\section*{Premises and conventions}

The charge unit is $e>0$, so an electron carries $-e$. Energies are counted from the conduction-band edge inside a grain. $E_F$ is the electron chemical potential at temperature $T$, $k$ is Boltzmann's constant, and $n$ is the electron density inside a grain. The model rests on these premises:
\begin{itemize}
\item The band is parabolic and isotropic with mass $m^*$ and spin degeneracy 2.
\item Flat grain boundaries lie perpendicular to the current, one per length $L$. Their width is neglected against $L$.
\item With $x$ along the current and $E_x=\hbar^2k_x^2/2m^*$, a boundary passes every electron with $E_x>E_b$ and reflects every other one. The barrier top obeys $E_b>0$. The transverse wavevector is conserved, and tunnelling is left out.
\item Electrons arriving at a boundary have the Fermi distribution of the grain they come from.
\end{itemize}

\section*{Problem 1: emission from one side}

Find the magnitude $J_1$ of the current density carried over the barrier by electrons from one grain.

\textbf{Solution.} Sum $e v_x f$ over the states that pass:
\begin{equation}
J_1=2e\int_{k_x>0,\;E_x>E_b}\frac{d^3k}{(2\pi)^3}\,v_x f(E_x+E_\perp),\qquad f(E)=\frac{1}{1+e^{(E-E_F)/kT}} .
\end{equation}
Since $v_x\,dk_x=dE_x/\hbar$ and, after the angular integral, $d^2k_\perp=(2\pi m^*/\hbar^2)\,dE_\perp$,
\begin{equation}
J_1=\frac{e m^*}{2\pi^2\hbar^3}\int_{E_b}^{\infty}dE_x\int_0^\infty dE_\perp\,f(E_x+E_\perp).
\end{equation}
The inner integral is elementary:
\begin{equation}
\int_0^\infty dE_\perp\, f(E_x+E_\perp)=kT\ln\!\left[1+e^{(E_F-E_x)/kT}\right].
\end{equation}
Hence
\begin{equation}
J_1=\frac{e m^* kT}{2\pi^2\hbar^3}\int_{E_b}^{\infty}\ln\!\left[1+e^{(E_F-E_x)/kT}\right]dE_x .
\label{eq:oneway}
\end{equation}

\section*{Problem 2: conductance of one boundary}

The chemical potentials of two neighbouring grains differ by $eV$. Find the conductance per area $G=J/V$ to first order in $eV/kT$.

\textbf{Solution.} Put both grains on one energy scale, with chemical potentials $E_F+eV$ and $E_F$. The barrier top on this scale is $E_b'=E_b+O(V)$, the same for both directions. Define
\begin{equation}
\Phi(u)=\int_0^\infty\ln\!\left[1+e^{(u-w)/kT}\right]dw .
\end{equation}
By \eqref{eq:oneway} the net current density has magnitude
\begin{equation}
J=\frac{e m^* kT}{2\pi^2\hbar^3}\left[\Phi(E_F+eV-E_b')-\Phi(E_F-E_b')\right].
\end{equation}
The integrand depends on $u-w$, so its $u$-derivative is minus its $w$-derivative, and
\begin{equation}
\Phi'(u)=\ln\!\left[1+e^{u/kT}\right].
\end{equation}
The bracket is $eV\,\Phi'(E_F-E_b)$ to first order. The shift of $E_b'$ enters at order $V^2$, because the difference already carries one factor $V$. Thus
\begin{equation}
G=\frac{e^2 m^* kT}{2\pi^2\hbar^3}\ln\!\left[1+e^{(E_F-E_b)/kT}\right].
\label{eq:G}
\end{equation}

\section*{Problem 3: from conductance to mobility}

Find the mobility $\mu_{gb}$ set by the boundaries, and combine it with a mobility $\mu_g$ of the grain interior.

\textbf{Solution.} Let $\mathcal{E}$ be the mean gradient of the chemical potential divided by $e$. If all of the drop sits at the boundaries, $\mathcal{E}=V/L$. The conductivity is then $J/\mathcal{E}=GL$, and division by $ne$ gives
\begin{equation}
\boxed{\;\mu_{gb}=\frac{L e m^* kT}{2\pi^2\hbar^3 n}\ln\!\left[1+e^{(E_F-E_b)/kT}\right]\;}
\label{eq:mu}
\end{equation}
With an interior of conductivity $ne\mu_g$ in series, $\mathcal{E}L=J/G+JL/(ne\mu_g)$. Dividing by $JL$ and multiplying by $ne$,
\begin{equation}
\frac1\mu=\frac1{\mu_{gb}}+\frac1{\mu_g}.
\label{eq:series}
\end{equation}

\section*{Problem 4: limits}

(a) Recover the nondegenerate formula. (b) Find $\mu_{gb}$ for $E_F-E_b\gg kT$. (c) Find its leading temperature dependence at fixed $n$.

\textbf{Solution.} (a) For $-E_F\gg kT$ the density is $n=N_c e^{E_F/kT}$ with $N_c=2(m^*kT/2\pi\hbar^2)^{3/2}$, and the logarithm becomes $e^{(E_F-E_b)/kT}$. The factors $e^{E_F/kT}$ cancel:
\begin{equation}
\mu_{gb}=\frac{eL}{\sqrt{2\pi m^*kT}}\,e^{-E_b/kT}.
\end{equation}

(b) Write $\Delta=E_F-E_b>0$. Then
\begin{equation}
kT\ln\!\left[1+e^{\Delta/kT}\right]=\Delta+kT\ln\!\left[1+e^{-\Delta/kT}\right].
\end{equation}
Because $\ln(1+z)<z$ for $z>0$, the last term is smaller than $kT\,e^{-\Delta/kT}$. For $\Delta\gg kT$,
\begin{equation}
\mu_{gb}\simeq\frac{L e m^*(E_F-E_b)}{2\pi^2\hbar^3 n},
\label{eq:deg}
\end{equation}
which does not depend on temperature at fixed $E_F$, $E_b$ and $n$.

Let $k_F=(3\pi^2n)^{1/3}$ and $E_{F0}=\hbar^2k_F^2/2m^*$, the value of $E_F$ at $T=0$. Inserting $n=k_F^3/3\pi^2$ gives the zero-temperature mobility
\begin{equation}
\mu_0=\frac{3eL}{4\hbar k_F}\left(1-\frac{E_b}{E_{F0}}\right),\qquad E_b<E_{F0}.
\label{eq:mu0}
\end{equation}
It stays finite as $E_b\to0$. Each grain gives the electrons it receives its own Fermi distribution, so even an open boundary has the finite conductance per area $e^2k_F^2/4\pi^2\hbar$.

(c) The Sommerfeld expansion of the density, for $kT\ll E_{F0}$, reads
\begin{equation}
E_{F0}^{3/2}=E_F^{3/2}+\frac{\pi^2}{8}(kT)^2E_F^{-1/2}+\dots
\end{equation}
so that $E_F\simeq E_{F0}-\pi^2(kT)^2/12E_{F0}$. With \eqref{eq:deg},
\begin{equation}
\mu_{gb}\simeq\mu_0\left[1-\frac{\pi^2}{12}\,\frac{(kT)^2}{E_{F0}(E_{F0}-E_b)}\right].
\label{eq:somm}
\end{equation}
At fixed density the mobility is therefore constant to leading order and falls as $T^2$ at the next.

\section*{Problem 5: a model of an SnO$_2$:F film}

A film has $n=$ 2 × 10²⁰ cm$^{-3}$ and $L=$ 200 nm. Assume $m^*=$ 0.3 $m_e$, with $m_e$ the free-electron mass, and a temperature-independent density. Compare two assumed, temperature-independent barrier tops, $E_b=$ 0.1 eV and $E_b=$ 0.6 eV, at 200, 300 and 400 K. Then include an assumed interior mobility of 50 cm$^2$/(V s) at 300 K.

\textbf{Solution.} The density gives $k_F=$ 1.81 nm$^{-1}$ and $E_{F0}=$ 0.416 eV. The lower barrier top lies below this energy and the higher one above it. At each temperature $E_F$ follows from
\begin{equation}
n=\frac{1}{2\pi^2}\left(\frac{2m^*kT}{\hbar^2}\right)^{3/2}\int_0^\infty\frac{\sqrt{t}\,dt}{1+e^{t-E_F/kT}} .
\end{equation}
Equation \eqref{eq:mu} then yields the following values, with mobilities in cm$^2$/(V s):

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $E_F$ (eV) & $\mu_{gb}$, lower barrier & $\mu_{gb}$, higher barrier\\
\hline
200 & 0.4151 & 954.8 & 0.00114\\
300 & 0.4144 & 952.6 & 0.0596\\
400 & 0.4133 & 949.4 & 0.463\\
\hline
\end{tabular}
\end{center}

\textbf{Lower barrier.} At 300 K, $(E_F-E_b)/kT=$ 12.2, so \eqref{eq:deg} applies. Between the lowest and highest temperature $\mu_{gb}$ falls by 0.57 percent. The zero-temperature value from \eqref{eq:mu0} is 956.6 cm$^2$/(V s), and \eqref{eq:somm} gives 952.6 cm$^2$/(V s) at 300 K.

\textbf{Higher barrier.} Here the exponential in \eqref{eq:mu} is small, and $\mu_{gb}$ is thermally activated. It rises by a factor of 405 over the same temperature range.

The barrier top $E_b$ is varied in the plot of $\mu_{gb}$ at 200, 300 and 400 K, with $n=$ 2 × 10²⁰ cm$^{-3}$, $L=$ 200 nm and $m^*=$ 0.3 $m_e$ held fixed. Well below $E_{F0}$ the three curves nearly coincide. Above it they separate and fall steeply, most steeply at the lowest temperature.

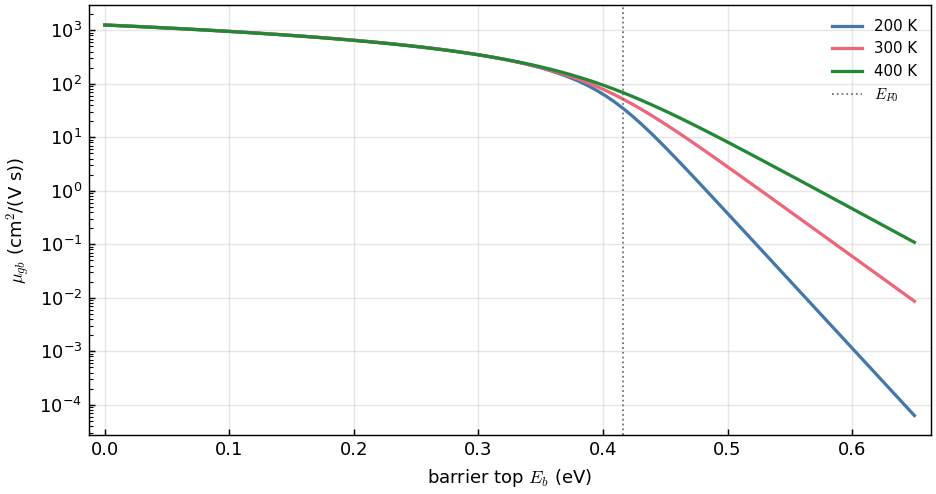

\textbf{Whole film.} At 300 K, \eqref{eq:series} gives a total mobility of 47.5 cm$^2$/(V s) for the lower barrier and 0.0595 cm$^2$/(V s) for the higher one. In this model the grain interior limits the first film and the boundaries limit the second. The density and grain size are the same in both; the position of the barrier top relative to $E_F$ makes the difference.